# Harmonics of a driven H₃⁺ ring: solution key

## 1. Selection rule

Let $H(t)$ have period $T=2\pi/\omega$ and obey $H(t+T/N)=RH(t)R^\dagger$, where $R$ rotates counterclockwise by $2\pi/N$. For a Floquet mode $\Phi(t)$, the function $R^\dagger\Phi(t+T/N)$ is a mode of equal quasienergy. If that quasienergy is nondegenerate modulo $\hbar\omega$, the two differ by a constant phase.

The scaled position $u=(x+iy)/a$ obeys $R^\dagger uR=e^{2\pi i/N}u$, so $\langle u\rangle(t+T/N)=e^{2\pi i/N}\langle u\rangle(t)$. Hence

$$\langle u\rangle=\sum_q d_qe^{iq\omega t},\qquad d_q=0\ \text{ unless }\ q\equiv1\pmod N.$$

Orders $nN+1$ ($q>0$) co-rotate; orders $nN-1$ ($q<0$) counter-rotate. The field $E_x+iE_y=E_1e^{i\omega t}+E_2e^{-2i\omega t}$ gains $e^{2\pi i/3}$ in $T/3$, so an isotropic target emits orders $3n\pm1$.

## 2. Dimensional analysis

Model H₃⁺ by two noninteracting electrons (charge $-e$) sharing one mode on three sites at radius $a$ and angles $\theta_j=2\pi j/3$, with hopping $-J<0$. The ring states $|m\rangle$, with amplitudes $e^{im\theta_j}/\sqrt3$, have a gap $\Delta=3J$ between $m=0$ and $m=\pm1$; $u$ raises $m$ by one modulo 3. Dipole coupling to the field $E(\cos\phi,\sin\phi)$, $\phi=\omega t$, gives

$$H/\Delta=1-|0\rangle\langle0|+g\,(ue^{-i\phi}+u^\dagger e^{i\phi}).$$

Here $N=3$. Three energies leave two ratios, which determine $d_q$:

$$g=\frac{eEa}{2\Delta},\qquad \nu=\frac{\hbar\omega}{\Delta}.$$

## 3. Weak field

Inserting $e^{-i\varepsilon\Delta t/\hbar}\sum_kc_ke^{-ik\phi}|k\bmod3\rangle$, with real normalized $c_k$, gives the chain

$$(D_k-\varepsilon)c_k+g(c_{k-1}+c_{k+1})=0,$$

where $D_k=-k\nu$ for $k$ divisible by 3 and $1-k\nu$ otherwise. Allowed amplitudes are $d_q=\sum_kc_{k+q}c_k$.

For $g\to0$ with $1/\nu$ noninteger, $c_0\simeq1$, $c_{\pm1}\simeq-g/(1\mp\nu)$ and $c_{\pm2}\simeq g^2/[(1\mp\nu)(1\mp2\nu)]$. Thus

$$d_1\simeq-\frac{2g}{1-\nu^2},\qquad d_{-2}\simeq c_2+c_{-2}+c_1c_{-1}\simeq\frac{3g^2}{(1-\nu^2)(1-4\nu^2)}.$$

| | $\nu\ll1$ | $\nu\gg1$ |
|---|---|---|
| $d_1$ | $-2g(1+\nu^2)$ | $2g\nu^{-2}(1+\nu^{-2})$ |
| $d_{-2}$ | $3g^2(1+5\nu^2)$ | $\tfrac34g^2\nu^{-4}(1+\tfrac54\nu^{-2})$ |

The crossovers are the resonances $|1-2\nu|\sim2g^2$ and $|1-\nu|\sim g$, where $c_2$ and $c_1$ respectively reach order one.

## 4. Slow drive

For $\nu\to0$ at fixed $g$, the electrons follow the instantaneous ground state. Its energy $\lambda\Delta$ is given by the lowest root of

$$\lambda(\lambda-1)^2-g^2(3\lambda-2)=2g^3\cos3\phi.$$

The Hellmann–Feynman theorem gives $\langle u\rangle=\tfrac12e^{i\phi}(\partial_g+ig^{-1}\partial_\phi)\lambda$.

**Small $g$.** Iteration yields $\lambda=-2g^2+2g^4+(2g^3-10g^5)\cos3\phi+O(g^6)$, so

$$d_1\simeq-2g(1-2g^2),\qquad d_{-2}\simeq3g^2\left(1-\tfrac{20}3g^2\right),\qquad d_4\simeq-5g^4.$$

**Large $g$.** The electrons occupy the lowest site: $\langle u\rangle=e^{i\theta_j}$ for $|\phi-\pi-\theta_j|<\pi/3$. This staircase has $d_q=-3\sqrt3/(2\pi q)$.

At phase offset $\delta$ from a step, two sites are detuned by $2\sqrt3g\delta$ and coupled by $-1/3$, in units of $\Delta$. Their population difference is $\delta/\sqrt{\delta^2+w^2}$, with $w=1/(3\sqrt3g)$. Fourier transforming its derivative gives

$$d_q\simeq-\frac{3\sqrt3}{2\pi q}\,zK_1(z),\qquad z=|q|w,$$

with $K_1$ the modified Bessel function. The factor $zK_1$ equals $1+\tfrac12z^2\ln z+O(z^2)$ for small $z$ and approaches $\sqrt{\pi z/2}\,e^{-z}$ for large $z$.

**Crossovers.** The $1/q$ law ends at $|q|\sim3\sqrt3g$. The linear and saturated forms of $d_1$ meet at $g_*=3\sqrt3/(4\pi)=0.413$. The Landau–Zener probability per step, $\exp[-\pi/(9\sqrt3g\nu)]$, makes following at large $g$ require $g\nu\ll0.202$.

The coupling $g$ is varied in the figure, which shows $|d_1|$ and $|d_{-2}|$ computed from the instantaneous ground state ($\nu\to0$) together with their limiting forms. The amplitudes rise as $2g$ and $3g^2$ at small $g$, bend over near $g_*$, and saturate at the staircase values 0.827 and 0.413, respectively.

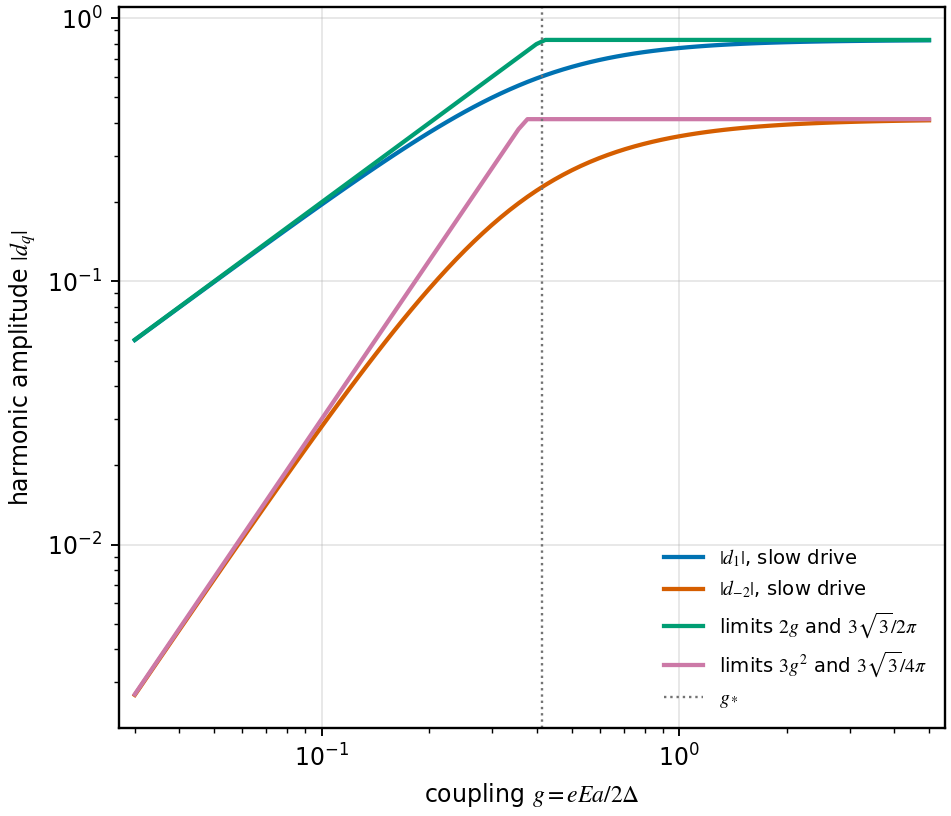

## 5. Numbers

Assume $J=6$ eV and $a=0.5$ Å. For $\hbar\omega=1.6$ eV and $E=3$ V/Å, the model has $g=0.0417$ and $\nu=0.0889$.

| | Weak-field formula | Chain diagonalized, $-8\le k\le8$ |
|---|---|---|
| $d_1$ | −0.08400 | −0.08371 |
| $d_{-2}$ | 0.005421 | 0.005357 |

Larmor's formula makes the power proportional to $q^4|d_q|^2$. With the chain values, the counter-rotating second harmonic carries 0.0655 times the fundamental's power; the third harmonic is forbidden. The model's two-photon and one-photon resonances lie at 9 and 18 eV, and $g_*$ corresponds to 29.8 V/Å.